# K-groups of wallpaper groups in class A

Gapped bands with a wallpaper symmetry are classified by an abelian group $\mathcal K$. We derive $\mathcal K$ for nine wallpaper groups from the irreducible representations (irreps) at high-symmetry points, their compatibility relations and the Chern number. We then locate the lower band of the Haldane model in the group for p6.

## Premises and conventions

1. **System.** Non-interacting particles occupy a two-dimensional lattice with finitely many orbitals per cell. The Bloch Hamiltonian is smooth and gapped, so the $N$ occupied states form a vector bundle over the Brillouin torus $T$.
2. **Symmetry.** The wallpaper group acts unitarily and without spin, so a rotation by $2\pi$ acts as $+1$. Class A means that no time-reversal, particle-hole or chiral symmetry is imposed. Rotations are counterclockwise.
3. **Twist.** A lattice translation $\mathbf t$ acts as $e^{-i\mathbf k\cdot\mathbf t}$. For each element $p$ of the point group $P$ choose an operation $\{p|\mathbf v_p\}$. Two of them multiply to a third up to the lattice vector $\mathbf t_{pq}=\mathbf v_p+p\mathbf v_q-\mathbf v_{pq}$, so their actions on Bloch states obey
$$U_p(q\mathbf k)\,U_q(\mathbf k)=e^{-i(pq\mathbf k)\cdot\mathbf t_{pq}}\,U_{pq}(\mathbf k).$$
This phase is the twist $\tau$. At a point $\mathbf k$ it is the factor system of the stabiliser, the subgroup of $P$ that fixes $\mathbf k$ on $T$. "Irrep" means an irrep with this factor system.
4. **Classification.** $\mathcal K=K_P^{\tau+0}(T)$ consists of formal differences of bundles with this action, added by direct sum. Two bundles give the same element if they become isomorphic after a common bundle is added.
5. **Theorems used.** $\mathcal K$ is the degree-zero part of twisted equivariant K-theory $\mathcal K^i$, which has homotopy invariance, excision, long exact sequences of pairs and Bott periodicity, $\mathcal K^{i+2}=\mathcal K^i$. For a point with a finite stabiliser, $\mathcal K^0$ is the free abelian group on the irreps and $\mathcal K^1=0$.
6. **Chern number.** With $\mathbf A=i\langle u|\nabla_{\mathbf k}u\rangle$ summed over occupied bands and $F=\partial_{k_x}A_y-\partial_{k_y}A_x$, we set $C=\frac1{2\pi}\int_T F\,d^2k$.

## Step 1: Cut the torus into cells

Choose a polygon whose images under $P$ tile $T$ with disjoint interiors. Its interior, the face, has trivial stabiliser. Divide its boundary into vertices and edges so that any element mapping a cell to itself fixes that cell pointwise. Let $T_0$ be the union of all images of the vertices, $T_1$ that of the vertices and edges, and $T_2=T$. Let $T_{-1}$ be empty.

Let $E^\mu$ be the free abelian group on the irreps of the $\mu$-dimensional cells, with one cell taken from each orbit. There is one orbit of faces, so $E^2=\mathbb Z$.

Each open cell is contractible, so its factor system can be made constant by rephasing. By excision the cell contributes the K-theory of a point, shifted in degree by $\mu$. Premise 5 then gives

$$\mathcal K^i(T_\mu,T_{\mu-1})=\begin{cases}E^\mu,& i-\mu\text{ even},\\ 0,& i-\mu\text{ odd}.\end{cases}$$

These groups form the first page of the Atiyah–Hirzebruch spectral sequence. Its differentials restrict representations to adjacent cells, with orientation signs:

$$E^0\xrightarrow{\ \delta_0\ }E^1\xrightarrow{\ \delta_1\ }E^2.$$

For each edge irrep, $\delta_0$ gives its multiplicity at the end of the edge minus that at the start. Thus $\delta_0=0$ is the set of **compatibility relations**. The map $\delta_1$ adds the dimensions of the edge representations around the face, each with the sign of its orientation.

## Step 2: Assemble the cells

The exact sequence of the pair $(T_1,T_0)$ is

$$0\to\mathcal K^0(T_1)\to E^0\xrightarrow{\delta_0}E^1\to\mathcal K^1(T_1)\to0.$$

Hence $\mathcal K^0(T_1)=\ker\delta_0$, and $E^1$ maps onto $\mathcal K^1(T_1)$. The pair $(T,T_1)$ gives

$$\mathcal K^1(T_1)\to E^2\to\mathcal K\to\mathcal K^0(T_1)\to\mathcal K^1(T,T_1)=0.$$

The final zero shows that every solution of the compatibility relations extends over the face, so the spectral sequence has no further differential. Since $E^1$ maps onto $\mathcal K^1(T_1)$, the image of the first arrow is that of $\delta_1$. Therefore

$$0\to\operatorname{coker}\delta_1\to\mathcal K\to\ker\delta_0\to0.$$

As a subgroup of the free abelian group $E^0$, $\ker\delta_0$ is free. We can lift a basis of it to $\mathcal K$, which splits the sequence:

$$\mathcal K\cong\ker\delta_0\oplus\operatorname{coker}\delta_1.\tag{1}$$

## Step 3: The contribution of the face

**No reflection or glide.** Here $P$ is cyclic of order $n$. Nontrivial rotations have isolated fixed points, so all edges have trivial stabiliser. Each edge orbit occurs twice on the boundary of the face, with opposite signs because $P$ preserves orientation. Thus $\delta_1=0$ and $\operatorname{coker}\delta_1=\mathbb Z$.

The generator is the Bott class, which is trivial on the boundary and carries unit Chern number on the face. Its $n$ rotated copies give $C=n$ on the torus. The irrep multiplicities and $C$ therefore determine an element of $\mathcal K$, and at fixed multiplicities $C$ changes in steps of $n$.

**A reflection or glide is present.** Its linear part fixes a line through $\Gamma$, the point $\mathbf k=0$, so some edge has a stabiliser of order two. The generator squares to a phase, so that edge has two one-dimensional irreps. The face lies on one side of the edge and its mirror image on the other, so the edge occurs once on the boundary. Either irrep is sent to $\pm1$. Thus $\delta_1$ is onto and $\operatorname{coker}\delta_1=0$.

## Step 4: Counting irreps for rotation groups

An edge with trivial stabiliser requires the same $N$ at both ends. A vertex with cyclic stabiliser of order $n_i$ has $n_i$ multiplicities that add up to $N$, which leaves $n_i-1$ free. Hence

$$\operatorname{rank}\ker\delta_0=1+\sum_i(n_i-1),$$

where $i$ runs over orbits of rotation centres in $T$.

A rotation $R$ by a nonzero angle $\varphi$ fixes $\det(1-R)=2-2\cos\varphi$ points of $T$. This is 4, 3, 2 and 1 for orders 2, 3, 4 and 6. The orders $n_i$ follow:

- **p1** has no rotation centre.
- **p2** has $(2,2,2,2)$, and **p3** has $(3,3,3)$.
- **p4** has two fourfold points. The other two twofold points form one orbit, giving $(4,4,2)$.
- **p6** has the sixfold point $\Gamma$. The other two threefold points form one orbit and the other three twofold points another, giving $(6,3,2)$.

## Step 5: Counting irreps with reflections and glides

For p4mm, p4gm and p6mm the face is a triangle bounded by three mirror lines. Its corners are $\Gamma$, $\mathrm X=(\pi,0)$ and $\mathrm M=(\pi,\pi)$ for the square lattice of unit spacing. For the hexagonal lattice they are $\Gamma$, the zone corner $\mathrm K$ and the midpoint $\mathrm M$ of a zone side.

Each edge has two multiplicities $m_\pm$. Its relations say that $N=m_++m_-$ and $\Delta=m_+-m_-$ agree at both ends. Up to a phase, $\Delta$ is the character of the edge's reflection or glide.

Two of the three relations on $N$ are independent. Every edge ends at $\Gamma$ or $\mathrm M$. If $N$ and the two values of $\Delta$ are independent functions of the multiplicities at each of these points, then each relation on $\Delta$ contains a function found in no other relation. There are then **five independent relations**.

**p4mm and p6mm.** All $\mathbf v_p$ can be taken as zero, so the twist is trivial. At $\Gamma$ and at $\mathrm M$ the two mirrors belong to different conjugacy classes. A character table is invertible, so the condition holds. The stabilisers $C_{4v}$, $C_{2v}$, $C_{4v}$ of p4mm have $5+4+5=14$ irreps. The stabilisers $C_{6v}$, $C_{3v}$, $C_{2v}$ of p6mm have $6+3+4=13$.

**p4gm.** Take the generators $r(x,y)=(-y,x)$ and $g(x,y)=(x+\frac12,\frac12-y)$. Composition shows that $g^2$ is the translation $(1,0)$, that $(r^2g)^2$ is the translation $(0,-1)$, and that $(rg)^2=r^4=1$. The edges $\Gamma\mathrm X$, $\mathrm{XM}$ and $\mathrm M\Gamma$ are fixed by $g$, $r^2g$ and $rg$. At each vertex the squared dimensions of the irreps add up to the order of the stabiliser.

- At $\Gamma$ translations act trivially, giving the five irreps of $C_{4v}$.
- At $\mathrm X$, $g^2=-1$ and $(r^2g)^2=1$, so $r^2$ and $g$ anticommute. The stabiliser has order four, so there is one irrep, of dimension two.
- At $\mathrm M$, $g^2=-1$ and $(rg)^2=1$ give $grg^{-1}=-r^{-1}$. Thus $g$ sends an eigenvalue $\lambda$ of $r$ to $-1/\lambda$. The values $\pm1$ are exchanged, giving one two-dimensional irrep. The values $\pm i$ are kept, giving four one-dimensional irreps $r=i\alpha$, $g=i\beta$ with signs $\alpha,\beta=\pm1$.

On these four irreps the characters of $1$, $r^2g$ and $rg$ are $1$, $-i\beta$ and $-\alpha\beta$, which are independent. So five relations act on $5+1+5=11$ irreps.

**pg.** Take $g(x,y)=(x+\frac12,-y)$ in units of the two lattice spacings, and the face $|k_x|<\pi$, $0<k_y<\pi$. The vertices are $(\pi,0)$ and $(\pi,\pi)$, with two irreps each. On the lines $k_y=0$ and $k_y=\pi$ the eigenvalues of $g$ are $\pm e^{-ik_x/2}$. They are exchanged when $k_x$ advances by $2\pi$, so $m_+=m_-$ at each vertex. The edge $k_x=\pi$ equates the two values of $N$. Three independent relations thus act on four irreps.

## Result

Under premises 1–6, equation (1) gives the following groups.

| Group | Vertex irreps | Independent relations | $\operatorname{coker}\delta_1$ | $\mathcal K$ |
|---|---|---|---|---|
| p1 | 1 | 0 | $\mathbb Z$ | $\mathbb Z^2$ |
| p2 | 8 | 3 | $\mathbb Z$ | $\mathbb Z^6$ |
| p3 | 9 | 2 | $\mathbb Z$ | $\mathbb Z^8$ |
| p4 | 10 | 2 | $\mathbb Z$ | $\mathbb Z^9$ |
| p6 | 11 | 2 | $\mathbb Z$ | $\mathbb Z^{10}$ |
| p4mm | 14 | 5 | 0 | $\mathbb Z^9$ |
| p4gm | 11 | 5 | 0 | $\mathbb Z^6$ |
| p6mm | 13 | 5 | 0 | $\mathbb Z^8$ |
| pg | 4 | 3 | 0 | $\mathbb Z$ |

## Ten coordinates for p6

Now let $r$ be the sixfold rotation and $R$ its action on vectors. The face is the triangle $\Gamma\mathrm{KK'}$ with $\mathrm K'=R\mathrm K$, and $\mathrm M$ is the midpoint of $\mathrm{KK'}$. Let $m^\Gamma_j$, $m^{\mathrm K}_j$ and $m^{\mathrm M}_j$ count the eigenvalues $e^{2\pi ij/6}$ of $r$ at $\Gamma$, $e^{2\pi ij/3}$ of $r^2$ at $\mathrm K$ and $(-1)^j$ of $r^3$ at $\mathrm M$. Call the products of these eigenvalues $\eta$, $\theta$ and $\zeta$.

On the determinant line bundle of the occupied states choose an invariant connection, obtained by averaging over $P$. Let $W_1$ be parallel transport from $\Gamma$ to $\mathrm K$, and $W_2$ from $\mathrm K$ to $\mathrm M$. By symmetry, transport from $\Gamma$ to $\mathrm K'$ is $rW_1r^{-1}$, and from $\mathrm K'$ to $\mathrm M$ it is $r^3W_2r^{-3}$.

The flux of $F$ through the triangle is $\Phi=2\pi C/6$. By Stokes' theorem the counterclockwise loop gives

$$e^{i\Phi}=(rW_1^{-1}r^{-1})(r^3W_2^{-1}r^{-3})W_2W_1=\eta\,\theta\,\zeta^{-1}.\tag{2}$$

The last step holds because $r^{-3}$ acts at $\mathrm M$, $r^{-1}r^3=r^2$ at $\mathrm K$ and $r$ at $\Gamma$, each as a number. Since $\zeta=\pm1$, comparing phases yields

$$C\equiv s\pmod 6,\qquad s=\sum_{j=1}^5 j\,m^\Gamma_j+2m^{\mathrm K}_1+4m^{\mathrm K}_2+3m^{\mathrm M}_1.$$

So $\nu=(C-s)/6$ is an additive integer, equal to 1 on the Bott generator of Step 3. An isomorphism $\mathcal K\to\mathbb Z^{10}$ is therefore

$$(N;\ m^\Gamma_1,\dots,m^\Gamma_5;\ m^{\mathrm K}_1,m^{\mathrm K}_2;\ m^{\mathrm M}_1;\ \nu).$$

## Illustration: the p6 Haldane model

Take a honeycomb lattice with unit lattice constant and the origin at a hexagon centre. Let $\mathbf a_1=(1,0)$ and $\mathbf b_1=(0,1/\sqrt3)$, and obtain $\mathbf a_{2,3}$ and $\mathbf b_{2,3}$ by successive rotations through $2\pi/3$. Sublattices A and B sit at $\mathbf x_{\mathrm A}=\mathbf b_1$ and $\mathbf x_{\mathrm B}=-\mathbf b_1$, with one orbital per site and $r|\mathbf x\rangle=|R\mathbf x\rangle$.

Use the basis $|\mathbf k,\mathrm A\rangle\propto\sum_{\mathbf x\in\mathrm A}e^{i\mathbf k\cdot\mathbf x}|\mathbf x\rangle$, and likewise for B. Adding a reciprocal lattice vector $\mathbf G$ multiplies these states by $e^{\pm i\mathbf G\cdot\mathbf b_1}$. With real first-neighbour and imaginary second-neighbour hopping,

$$H=\begin{pmatrix}h_z&-t_1f\\-t_1f^*&-h_z\end{pmatrix}=\mathbf h\cdot\boldsymbol\sigma,\qquad f=\sum_je^{i\mathbf k\cdot\mathbf b_j},\qquad h_z=2t_2\sum_j\sin(\mathbf k\cdot\mathbf a_j),$$

where $\boldsymbol\sigma$ are the Pauli matrices. We assume the model parameters $t_1$ = 1 eV and $t_2$ = 0.1 eV.

The rotation $R$ maps each set of three vectors to its negative and exchanges the sublattices. Thus $r$ acts as $\sigma_x$, and $\sigma_xH(\mathbf k)\sigma_x=H(R\mathbf k)$. The function $f$ vanishes at the zone corners and nowhere else. There $|h_z|=3\sqrt3\,t_2$, so the model is gapped. The lower band has these labels:

- At $\Gamma$, $H=-3t_1\sigma_x$. The lower state has energy −3 eV and $\eta=1$.
- At $\mathrm K=(4\pi/3,0)$, $H=-3\sqrt3\,t_2\sigma_z$. The lower state has energy −0.520 eV and lies on A, so $\theta=e^{i(R^2\mathrm K-\mathrm K)\cdot\mathbf b_1}=e^{2\pi i/3}$.
- At $\mathrm M=(\pi,\pi/\sqrt3)$, $h_z=0$ and $f=e^{i\pi/3}$. The matrix of $r^3$ is off-diagonal, with AB element $e^{-2i\mathrm M\cdot\mathbf b_1}=-e^{i\pi/3}$, so $H=t_1r^3$. The lower state has energy −1 eV and $\zeta=-1$.

Hence $m^{\mathrm K}_1=m^{\mathrm M}_1=1$ and $s=5$, which requires $C\equiv-1\pmod 6$.

The plot below shows the two bands $\pm|\mathbf h|$ along the path from $\Gamma$ through $\mathrm K$ and $\mathrm M$ back to $\Gamma$ for $t_1$ = 1 eV and $t_2$ = 0.1 eV, with the rotation eigenvalues of the lower band marked at the three points. For $t_2=0$, drawn for comparison, the bands touch at $\mathrm K$. The second-neighbour hopping opens a gap of 1.04 eV there, so the lower band is isolated and defines an element of $\mathcal K$.

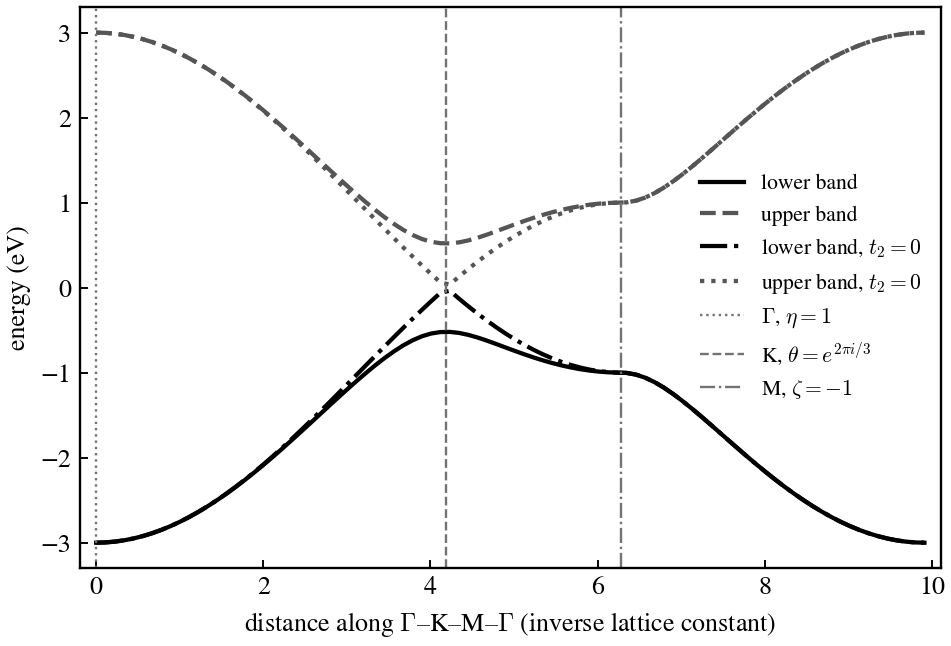

The tenth coordinate needs the flux itself. If the unit vector $\hat{\mathbf h}$ has polar angles $(\vartheta,\phi)$, the lower eigenvector is $u=(e^{-i\phi}\sin\frac\vartheta2,\,-\cos\frac\vartheta2)$. Then $\mathbf A=\sin^2\frac\vartheta2\,\nabla\phi$. This connection is invariant because $r$ acts by a constant matrix.

On the triangle $u$ is smooth except at $\mathrm K$, where $\vartheta=\pi$. Cut off this corner by a small arc and apply Stokes' theorem. The phase of $f$ is constant along each side, so the sides contribute nothing. At $\mathbf k=\mathrm K+\mathbf q$, to first order in $\mathbf q$,

$$f=-\tfrac{\sqrt3}{2}\,(q_x-iq_y),$$

so on the arc $\phi$ tends to the polar angle of $\mathbf q$ as the arc shrinks, while $\sin^2\frac\vartheta2\to1$. On the counterclockwise loop this angle runs from $\pi$ to $2\pi/3$. This gives $\Phi=-\pi/3$ = -1.0472, so $C=6\Phi/2\pi$ = -1.000 and $\nu$ = -1.000. Both sides of (2) equal $e^{-i\pi/3}$. The lower band of the model is the element

$$(1;\ 0,0,0,0,0;\ 1,0;\ 1;\ -1)\in\mathbb Z^{10}.$$